# Observables as density functionals from a coupling derivative

## Conventions and premises

Hartree atomic units are used: $\hbar=m_e=e^2=1$, where $e^2$ is the squared elementary charge divided by $4\pi\varepsilon_0$. Energies are in hartree, $E_h$. The electrons are nonrelativistic, and a nucleus is a clamped point charge. The Hamiltonian of $N$ electrons is

$$\hat H=\hat T+\hat W+\hat V,\qquad \hat T=-\frac12\sum_i\nabla_i^2,\qquad \hat V=\sum_i v(\mathbf r_i).$$

The pair interaction $\hat W$ is the Coulomb repulsion $\sum_{i<j}1/r_{ij}$ unless a problem states another. Wave functions are normalised and antisymmetric and have finite kinetic energy. The notation $\Phi\to n$ means that $\Phi$ has the density $n(\mathbf r)$, summed over spin. For such a state $\langle\Phi|\hat V|\Phi\rangle=\int vn\,d^3r$, written $\int vn$ and taken to be finite.

The observable $\hat O$ is a Hermitian operator whose definition does not contain $v$. Two premises are used.

- **P1.** $\hat H$ has a nondegenerate ground state $\Psi$, with energy $E$ and density $n$, and a gap separates $E$ from the rest of the spectrum.
- **P2.** There are constants $\alpha$ and $\beta$ such that $|\langle\Phi|\hat O|\Phi\rangle|\le\alpha\langle\Phi|\hat H-E|\Phi\rangle+\beta$ for every state $\Phi$ of finite energy.

## Problem 1. The density fixes the state

Show from P1 that $n$ determines $\Psi$ up to a phase, so that the ground-state expectation value of $\hat O$ is a functional of $n$.

**Solution.** All states with the density $n$ have the same potential energy $\int vn$. For any $\Phi\to n$ the Rayleigh–Ritz principle therefore gives

$$\langle\Phi|\hat T+\hat W|\Phi\rangle=\langle\Phi|\hat H|\Phi\rangle-\int vn\;\ge\;E-\int vn .$$

Equality requires $\Phi$ to be a ground state, and by P1 such a state is a phase multiple of $\Psi$. Hence the constrained minimum

$$F_0[n]=\min_{\Phi\to n}\langle\Phi|\hat T+\hat W|\Phi\rangle=E-\int vn\tag{1}$$

has one minimiser up to a phase, namely $\Psi$.

The minimisation in (1) is posed in terms of $n$, $\hat T$ and $\hat W$, without reference to $v$. If another potential has a ground state $\Psi'$ with the same density, the same argument makes $\Psi'$ a minimiser of the same problem, so $\Psi'=e^{i\theta}\Psi$. This is the Hohenberg–Kohn map $n\mapsto\Psi[n]$. The phase cancels in an expectation value, and

$$O[n]=\langle\Psi[n]|\hat O|\Psi[n]\rangle\tag{2}$$

is well defined for every density that belongs to a ground state satisfying P1. In particular $F_0[n]=T[n]+W[n]$.

## Problem 2. The derivative at fixed potential

Let $E_\lambda[v]$ be the ground-state energy of $\hat H+\lambda\hat O$, with $\lambda$ real and $v$ held fixed. Find its derivative at $\lambda=0$.

**Solution.** By P2 the perturbation is bounded relative to $\hat H$ as a quadratic form, and by P1 the eigenvalue $E$ is simple and isolated. These are the conditions of the Kato–Rellich theorem of analytic perturbation theory. In an interval around $\lambda=0$ the lowest eigenvalue stays simple, and both $E_\lambda$ and a normalised eigenvector $\Psi_\lambda$ are analytic in $\lambda$.

Differentiate $E_\lambda=\langle\Psi_\lambda|\hat H+\lambda\hat O|\Psi_\lambda\rangle$ and use the eigenvalue equation in the two terms that contain $d\Psi_\lambda/d\lambda$:

$$\frac{dE_\lambda}{d\lambda}=\langle\Psi_\lambda|\hat O|\Psi_\lambda\rangle+E_\lambda\frac{d}{d\lambda}\langle\Psi_\lambda|\Psi_\lambda\rangle .$$

The norm is constant, so the last term vanishes. This is the Hellmann–Feynman theorem. At $\lambda=0$ the state is $\Psi[n]$, and

$$\left.\frac{dE_\lambda[v]}{d\lambda}\right|_{\lambda=0}=O[n].\tag{3}$$

In (3) the potential is fixed, while the density of $\Psi_\lambda$ is free to change with $\lambda$.

## Problem 3. The derivative at fixed density

Define

$$F_\lambda[n]=\inf_{\Phi\to n}\langle\Phi|\hat T+\hat W+\lambda\hat O|\Phi\rangle .\tag{4}$$

(a) Enclose $F_\lambda[n]$ between two bounds that meet at $\lambda=0$.

(b) Deduce that $F_\lambda[n]$ is differentiable at $\lambda=0$, and find the derivative.

(c) Show by an example that the nondegeneracy in P1 cannot simply be dropped.

**Solution.** (a) The state $\Psi[n]$ has the density $n$, so it is an admissible trial state in (4) for every $\lambda$. It gives the upper bound $F_0[n]+\lambda O[n]$.

For the lower bound take any $\Phi\to n$, add and subtract $\hat V$, and apply the Rayleigh–Ritz principle to $\hat H+\lambda\hat O$:

$$\langle\Phi|\hat T+\hat W+\lambda\hat O|\Phi\rangle=\langle\Phi|\hat H+\lambda\hat O|\Phi\rangle-\int vn\;\ge\;E_\lambda[v]-\int vn .$$

The right side does not depend on $\Phi$, so it also bounds the infimum. Together,

$$E_\lambda[v]-\int vn\;\le\;F_\lambda[n]\;\le\;F_0[n]+\lambda O[n].\tag{5}$$

By (1), all three members equal $F_0[n]$ at $\lambda=0$.

(b) Subtract $F_0[n]$ from (5) and divide by $\lambda>0$:

$$\frac{E_\lambda[v]-E_0[v]}{\lambda}\;\le\;\frac{F_\lambda[n]-F_0[n]}{\lambda}\;\le\;O[n].$$

For $\lambda<0$ both inequalities are reversed. By (3) the left member tends to $O[n]$ from either side of $\lambda=0$. The middle member is squeezed to the same limit, and so

$$\boxed{\,O[n]=\langle\Psi[n]|\hat O|\Psi[n]\rangle=\left.\frac{\partial F_\lambda[n]}{\partial\lambda}\right|_{\lambda=0}\,}\tag{6}$$

with the derivative taken at fixed $n$. The proof uses P1 and P2. It does not require $n$ to be a ground-state density at any $\lambda\ne0$.

(c) Take the hydrogen atom, with $N=1$, its 1s density and $\hat O=\hat S_z$. The two spin states are degenerate ground states with the same density and with $\langle\hat S_z\rangle=\pm\tfrac12$.

Every $\Phi\to n$ has $\langle\hat T\rangle\ge F_0[n]$ and $\lambda\langle\hat S_z\rangle\ge-|\lambda|/2$. The 1s orbital with the suitable spin attains both bounds, so

$$F_\lambda[n]=F_0[n]-\tfrac12|\lambda| .$$

The slope is $+\tfrac12$ to the left of $\lambda=0$ and $-\tfrac12$ to the right. The density does not determine $\langle\hat S_z\rangle$, and the derivative in (6) does not exist.

## Problem 4. The potential that holds the density fixed

Suppose in addition that, on an interval containing $\lambda=0$, there are potentials $v_\lambda$ for which $\hat T+\hat W+\lambda\hat O+\hat V_\lambda$ has a nondegenerate ground state $\Psi_\lambda[n]$ with the same density $n$. Let $v_\lambda$ and $\Psi_\lambda[n]$ be continuously differentiable in $\lambda$, and call the ground-state energy $\bar E_\lambda$. Find $d\bar E_\lambda/d\lambda$ and $\partial F_\lambda[n]/\partial\lambda$ on this interval.

**Solution.** The argument of Problem 1, with $\hat W+\lambda\hat O$ in place of $\hat W$, gives

$$F_\lambda[n]=\bar E_\lambda-\int v_\lambda n .$$

The Hamiltonian now depends on $\lambda$ in two places, and the Hellmann–Feynman theorem yields two terms:

$$\frac{d\bar E_\lambda}{d\lambda}=\langle\Psi_\lambda[n]|\hat O|\Psi_\lambda[n]\rangle+\int n\,\frac{\partial v_\lambda}{\partial\lambda}.\tag{7}$$

Because $n$ is fixed, the derivative of $\int v_\lambda n$ equals the second term of (7). That term cancels in the derivative of $F_\lambda$, which leaves

$$\frac{\partial F_\lambda[n]}{\partial\lambda}=\langle\Psi_\lambda[n]|\hat O|\Psi_\lambda[n]\rangle .\tag{8}$$

At $\lambda=0$ this is (6). Integration gives

$$F_\lambda[n]-F_0[n]=\int_0^\lambda\langle\Psi_\mu[n]|\hat O|\Psi_\mu[n]\rangle\,d\mu .$$

## Problem 5. A functional in closed form

Two electrons move in the potential $v=\tfrac12\omega^2r^2$ with the model interaction $\hat W=\tfrac12\kappa r_{12}^2$, where $\omega>0$ and $\omega^2+2\kappa>0$. Take $\hat O=\tfrac12r_{12}^2$, so that adding $\lambda\hat O$ shifts $\kappa$ to $\kappa+\lambda$.

(a) Find $F$ as a function of $\kappa$ at fixed density and verify (6).

(b) At $\kappa=0$, compare the derivatives of $F$, of the energy at fixed potential, and of the energy at fixed density.

**Solution.** (a) Put $\mathbf X=(\mathbf r_1+\mathbf r_2)/\sqrt2$ and $\mathbf Y=(\mathbf r_1-\mathbf r_2)/\sqrt2$. Then $\hat O=Y^2$, and $\hat H$ separates into two isotropic oscillators with the frequencies

$$a=\omega,\qquad b=\sqrt{\omega^2+2\kappa}.$$

The ground state is the spin singlet with the spatial factor $\exp(-aX^2/2-bY^2/2)$ and the energy $E=\tfrac32(a+b)$. It satisfies P1, and P2 follows from $\tfrac12b^2Y^2\le\hat H$.

Each Cartesian component of $\mathbf X$ and $\mathbf Y$ is an independent Gaussian variable, of variance $1/(2a)$ and $1/(2b)$ respectively. Since $\mathbf r_1=(\mathbf X+\mathbf Y)/\sqrt2$, the density is

$$n(r)=\frac{2\,e^{-r^2/2\sigma^2}}{(2\pi\sigma^2)^{3/2}},\qquad\sigma^2=\frac14\left(\frac1a+\frac1b\right).$$

Fixing the density means fixing $\sigma$. The pairs $(a,b)$ with a given $\sigma$ are described by one parameter $\rho$, with $-1<\rho<1$:

$$a=\frac1{2\sigma^2(1+\rho)},\qquad b=\frac1{2\sigma^2(1-\rho)},$$

$$\kappa=\frac{b^2-a^2}{2}=\frac{\rho}{2\sigma^4(1-\rho^2)^2}.\tag{9}$$

The right side of (9) increases monotonically from $-\infty$ to $+\infty$. Each $\kappa$ thus has one $\rho$ and one trap frequency $\omega=a$ that produce the prescribed density, so the potentials assumed in Problem 4 exist here.

The oscillator expectation values are

$$\langle\hat T\rangle=\frac34(a+b)=\frac{3}{4\sigma^2(1-\rho^2)},\qquad\langle\hat O\rangle=\frac{3}{2b}=3\sigma^2(1-\rho).$$

Therefore

$$F=\frac{3}{4\sigma^2(1-\rho^2)}+3\kappa\sigma^2(1-\rho),$$

with $\rho$ the function of $\kappa$ defined by (9). Differentiate at fixed $\sigma$:

$$\frac{dF}{d\kappa}=3\sigma^2(1-\rho)+\left[\frac{3\rho}{2\sigma^2(1-\rho^2)^2}-3\kappa\sigma^2\right]\frac{d\rho}{d\kappa}.$$

The bracket vanishes by (9). Hence $dF/d\kappa=3\sigma^2(1-\rho)=\langle\hat O\rangle$, as (6) requires.

(b) At $\kappa=0$ one has $\rho=0$, $\omega=1/(2\sigma^2)$ and $d\rho/d\kappa=2\sigma^4$. At fixed density,

$$\frac{dF}{d\kappa}=3\sigma^2,\qquad\frac{d^2F}{d\kappa^2}=-3\sigma^2\frac{d\rho}{d\kappa}=-6\sigma^6 .$$

At fixed potential, $E=\tfrac32\left(\omega+\sqrt{\omega^2+2\kappa}\right)$ gives

$$\frac{dE}{d\kappa}=\frac{3}{2\omega}=3\sigma^2,\qquad\frac{d^2E}{d\kappa^2}=-\frac{3}{2\omega^3}=-12\sigma^6 .$$

The three members of (5) have the same slope. Their second derivatives, $-12\sigma^6$, $-6\sigma^6$ and $0$, stand in the order that (5) demands.

The coupling $\kappa$ is varied in the figure, which shows the three members of (5) in units of $1/\sigma^2$, with $\sigma$ fixed and with the trap of the lower bound held at $\omega=1/(2\sigma^2)$. The functional $F$ runs between the straight upper bound and the more strongly curved lower bound. The two bounds touch at $\kappa=0$ and force on $F$ their common slope $O[n]=3\sigma^2$.

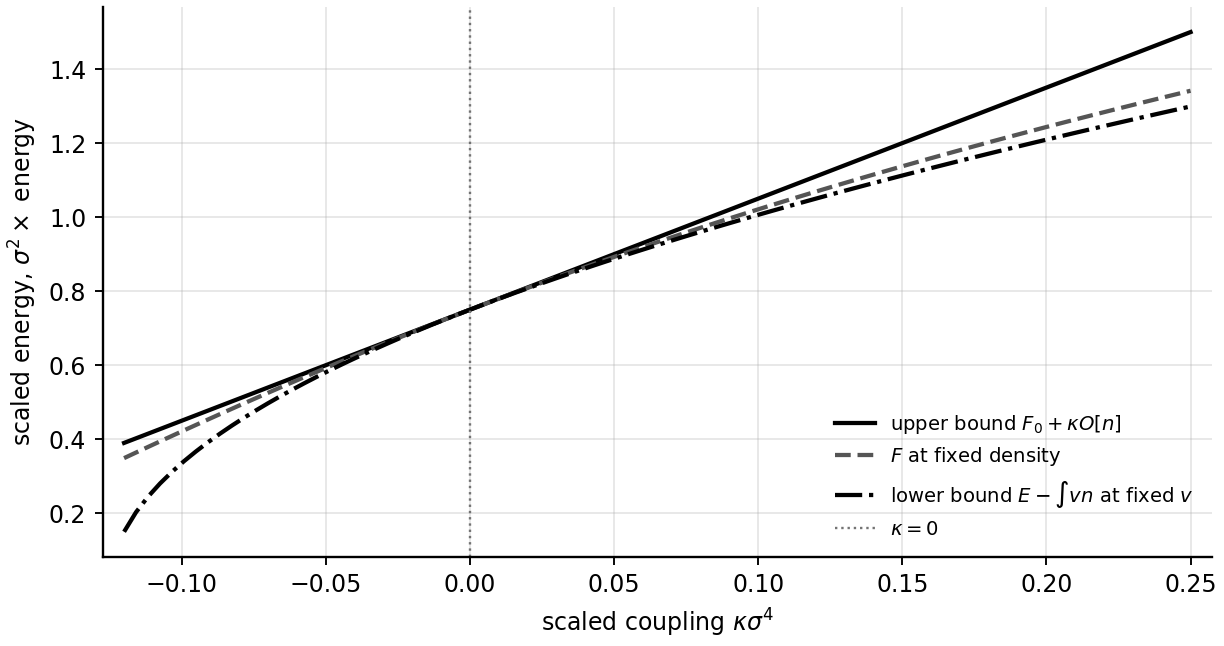

The total energy at fixed density is $\bar E=3/[2\sigma^2(1-\rho^2)]$, whose slope vanishes at $\kappa=0$. In (7), the trap weakens at the rate $d\omega^2/d\kappa=-1$ and contributes $3\sigma^2\,d\omega^2/d\kappa=-3\sigma^2$, which cancels $\langle\hat O\rangle$. At fixed density the observable is thus the slope of $F$ and differs from the slope of $\bar E$.

## Problem 6. The derivative with respect to $e^2$

For two electrons and a nucleus of charge $z$, write

$$\hat H(g,z)=\hat T+g\hat W-z\hat U,\qquad\hat W=\frac1{r_{12}},\qquad\hat U=\frac1{r_1}+\frac1{r_2}.$$

Let $E(g,z)$ be the bottom of its spectrum. The physical ion has $g=1$ and $z=Z$. Assume P1 for it, call its density $n$, and put $\nu=\langle\hat U\rangle=\int n/r$.

(a) Express $W[n]$ and $T[n]$ through a derivative with respect to $e^2$.

(b) Find what results if $e^2$ is varied in the whole Hamiltonian.

(c) Show that the slope in (a) can be obtained by holding the single number $\nu$ fixed in place of the function $n$.

**Solution.** (a) By Hardy's inequality, each Coulomb term is bounded by $\epsilon\langle\hat T\rangle$ plus a constant, for any $\epsilon>0$. Hence P2 holds for $\hat O=\hat W$ and for $\hat O=\hat U$.

Choose $\hat O=\hat W$ and $g=1+\lambda$. The functional (4) becomes

$$F(g;n)=\inf_{\Phi\to n}\langle\Phi|\hat T+g\hat W|\Phi\rangle .$$

Multiplying $\hat W$ by $g$ is the same as replacing $e^2$ by $ge^2$ in the repulsion, and $F$ contains no nuclear attraction. Equation (6) then reads

$$W[n]=\left.\frac{\partial F(g;n)}{\partial g}\right|_{g=1}=e^2\left.\frac{\partial F}{\partial e^2}\right|_n,\qquad T[n]=F-e^2\left.\frac{\partial F}{\partial e^2}\right|_n.\tag{10}$$

In the forms with $e^2$ restored, $\hbar$ and $m_e$ are held fixed.

(b) Replacing $e^2$ by $\gamma e^2$ everywhere changes $(g,z)$ to $(\gamma g,\gamma z)$. The substitution $\mathbf r_i=\mathbf r_i'/\gamma$ multiplies $\hat T$ by $\gamma^2$ and each Coulomb operator by $\gamma$, so

$$E(\gamma g,\gamma z)=\gamma^2E(g,z).$$

Differentiate at $\gamma=1$, $g=1$, $z=Z$. Equation (3) gives $\partial E/\partial g=W[n]$ and $\partial E/\partial z=-\nu$, and therefore

$$e^2\frac{dE}{de^2}=W[n]-Z\nu=2E.\tag{11}$$

This derivative is the whole potential energy, repulsion plus attraction. Combined with $E=T[n]+W[n]-Z\nu$, it gives the virial relation $T[n]=-E$.

(c) For any $z$ and any $\Phi\to n$, the Rayleigh–Ritz principle gives $\langle\hat T+g\hat W\rangle\ge E(g,z)+z\nu$. Define

$$G(g)=\sup_z\,\bigl[E(g,z)+z\nu\bigr].\tag{12}$$

Then $G(g)\le F(g;n)$. The choice $z=Z$ bounds $G$ from below, and (5) bounds $F$ from above:

$$E(g,Z)+Z\nu\;\le\;G(g)\;\le\;F(g;n)\;\le\;T[n]+gW[n].\tag{13}$$

The outer members agree at $g=1$ in value and in slope. The squeeze of Problem 3 gives

$$G(1)=F(1;n),\qquad G'(1)=W[n].\tag{14}$$

The energy $E(g,z)$ is an infimum of functions linear in $z$, so it is concave in $z$. A stationary point $z_g$ of the bracket in (12) is therefore its maximum. The condition for it is $-\partial E/\partial z=\nu$. If $\hat H(g,z_g)$ satisfies P1, then by (3) this condition says that its ground state has $\langle\hat U\rangle=\nu$. In that case the charge $z_g$ is the Lagrange multiplier that holds $\nu$ fixed while the repulsion changes.

## Problem 7. A three-function model of H⁻

For H⁻, $Z=1$. With a scale parameter $k>0$, introduce the Hylleraas coordinates

$$s=k(r_1+r_2),\qquad t=k(r_1-r_2),\qquad u=kr_{12}.$$

As a model, assume a singlet state with the spatial factor

$$\psi=e^{-s/2}\,(c_0+c_1u+c_2t^2).$$

(a) Set up the matrix eigenvalue problem and give its lowest root $E_B(g,z)$, where the subscript marks quantities of this basis.

(b) Optimise $k$ at $g=z=1$, and show that H⁻ satisfies P1.

**Solution.** (a) For functions even in $t$, the volume element is a constant times $u(s^2-t^2)\,ds\,du\,dt$ on the region $0\le t\le u\le s$. The constant cancels from all expectation values. The Coulomb operators are $\hat W=k/u$ and $\hat U=4ks/(s^2-t^2)$.

Write $\int$ for the integral over this region with the measure $ds\,du\,dt$, and $\mathbf c=(c_0,c_1,c_2)^{\mathsf T}$. The overlap, repulsion and attraction matrices are defined by

$$\mathbf c^{\mathsf T}\mathsf S\mathbf c=\int u(s^2-t^2)\psi^2,\qquad\mathbf c^{\mathsf T}\mathsf W\mathbf c=\int(s^2-t^2)\psi^2,\qquad\mathbf c^{\mathsf T}\mathsf U\mathbf c=\int4su\,\psi^2 .$$

The chain rule applied to $\tfrac12(|\nabla_1\psi|^2+|\nabla_2\psi|^2)$ gives $k^2$ times the kinetic form

$$\mathbf c^{\mathsf T}\mathsf K\mathbf c=\int\Bigl[u(s^2-t^2)(\psi_s^2+\psi_t^2+\psi_u^2)+2s(u^2-t^2)\psi_s\psi_u+2t(s^2-u^2)\psi_t\psi_u\Bigr],$$

where subscripts on $\psi$ denote partial derivatives. Integrating over $t$, then $u$, then $s$ reduces every term to

$$\int e^{-s}s^jt^lu^m=\frac{(j+l+m+2)!}{(l+1)(l+m+2)} .$$

For example, $\mathsf S_{00}=5!\left(\tfrac13-\tfrac1{15}\right)=32$. The four matrices are

$$\mathsf S=\begin{pmatrix}32&140&192\\ 140&768&1232\\ 192&1232&4608\end{pmatrix},\qquad\mathsf K=\begin{pmatrix}8&25&48\\ 25&128&292\\ 48&292&1920\end{pmatrix},$$

$$\mathsf W=\begin{pmatrix}10&32&36\\ 32&140&192\\ 36&192&624\end{pmatrix},\qquad\mathsf U=\begin{pmatrix}32&120&192\\ 120&576&1120\\ 192&1120&4608\end{pmatrix}.$$

Making the energy stationary with respect to $\mathbf c$ gives

$$\bigl[k^2\mathsf K+k(g\mathsf W-z\mathsf U)\bigr]\mathbf c=E_B\,\mathsf S\,\mathbf c.\tag{15}$$

Let $\mathsf M$ be $\mathsf S^{-1}$ times the matrix in brackets. Its eigenvalues are real, because $\mathsf S$ is positive definite and the bracket is symmetric. Put

$$q=\tfrac13\operatorname{tr}\mathsf M,\qquad\mathsf D=\mathsf M-q\mathsf 1,\qquad p=\sqrt{\tfrac16\operatorname{tr}\mathsf D^2}.$$

The eigenvalues $x$ of the traceless matrix $\mathsf D$ obey $x^3-3p^2x-\det\mathsf D=0$. The substitution $x=2p\cos\theta$ turns this into $\cos3\theta=\det\mathsf D/(2p^3)$. The lowest root of (15) is

$$E_B(g,z)=q+2p\cos\left[\frac13\arccos\frac{\det\mathsf D}{2p^3}+\frac{2\pi}3\right].\tag{16}$$

(b) At $g=z=1$, the minimum of (16) with respect to $k$ lies at $k=1.5377$, where

$$E_B=-0.52531\;E_h .$$

The next root of (15) is $-0.1411\;E_h$, so the lowest root is simple. With $c_0=1$, the second and third rows of (15) give $c_1=0.2068$ and $c_2=0.0527$. The density of this state has

$$\nu_B=k\,\frac{\mathbf c^{\mathsf T}\mathsf U\mathbf c}{\mathbf c^{\mathsf T}\mathsf S\mathbf c}=1.37840.$$

By the Hunziker–van Winter–Zhislin theorem, the continuous spectrum of $\hat H(1,1)$ begins at $-\tfrac12E_h$, the energy of a hydrogen atom and a distant electron at rest. The Rayleigh–Ritz principle gives $E\le E_B<-\tfrac12E_h$. The ground state of the full Hamiltonian is therefore a discrete level, bound by at least 0.689 eV.

By the Perron–Frobenius theorem for Schrödinger operators, the lowest spatial eigenfunction is unique and positive. It is then symmetric under exchange and combines with the singlet spin function. Thus H⁻ satisfies P1, and (10) and (14) apply to it.

## Problem 8. The interaction energy of H⁻

Keep $k$ at the value found in Problem 7. Evaluate (12) in the model at fixed $\nu=\nu_B$, and obtain the electron–electron interaction energy from the $e^2$ derivative. Check it against the direct expectation value and against (11).

**Solution.** Let $T_B$ and $W_B$ be the expectation values of $\hat T$ and $\hat W$ in the model ground state at $g=z=1$. The matrix $\mathsf S$ does not depend on $g$, $z$ or $k$, so the Hellmann–Feynman theorem holds for (15), as does the Rayleigh–Ritz principle. The steps that led to (13) then give

$$E_B(g,1)+\nu_B\;\le\;G_B(g)\;\le\;T_B+gW_B,\tag{17}$$

and hence $G_B'(1)=W_B$.

For each $g$, solve $-\partial E_B/\partial z=\nu_B$ for $z_g$, using (16), and form

$$G_B(g)=E_B(g,z_g)+z_g\nu_B .$$

The table lists the multiplier and the three members of (17), with energies in $E_h$.

| $g$ | $z_g$ | $E_B(g,1)+\nu_B$ | $G_B(g)$ | $T_B+gW_B$ |
|---|---|---|---|---|
| 0.95 | 0.98414 | 0.836499 | 0.836575 | 0.836700 |
| 0.99 | 0.99689 | 0.849804 | 0.849807 | 0.849812 |
| 1 | 1 | 0.853089 | 0.853089 | 0.853089 |
| 1.01 | 1.00308 | 0.856359 | 0.856362 | 0.856367 |
| 1.05 | 1.01509 | 0.869287 | 0.869352 | 0.869478 |

The multiplier rises with $g$: a stronger repulsion needs a stronger attraction to keep $\nu$ unchanged. Each row obeys (17), and the three curves touch at $g=1$.

The central difference

$$\frac{G_B(1+\delta)-G_B(1-\delta)}{2\delta}$$

equals $0.32777\;E_h$ for $\delta=0.05$ and $0.32778\;E_h$ for $\delta=0.01$. Its limit for $\delta\to0$ is the slope common to the three curves. Differentiating (16) with respect to $g$ gives this slope as $0.32778\;E_h$.

The direct expectation value, formed from the coefficients of Problem 7, is the same:

$$W_B=k\,\frac{\mathbf c^{\mathsf T}\mathsf W\mathbf c}{\mathbf c^{\mathsf T}\mathsf S\mathbf c}=0.32778\;E_h .$$

The kinetic energy follows as in (10):

$$T_B=G_B(1)-G_B'(1)=0.52531\;E_h .$$

Since $k$ was optimised, $k\,\partial E_B/\partial k=2T_B+W_B-\nu_B=0$. The model therefore satisfies $T_B=-E_B$ and the counterpart of (11),

$$W_B-\nu_B=2E_B=-1.05062\;E_h .$$

This negative value is what results when $e^2$ is varied in the whole Hamiltonian, and it includes the nuclear attraction $-\nu_B$. The derivative of the functional, which contains no nuclear term, gives the repulsion by itself. In the three-function model the interaction energy of H⁻ is

$$\boxed{\,W_B=e^2\left.\frac{\partial G_B}{\partial e^2}\right|_{\nu}=0.328\;E_h=8.92\ \text{eV}\,}$$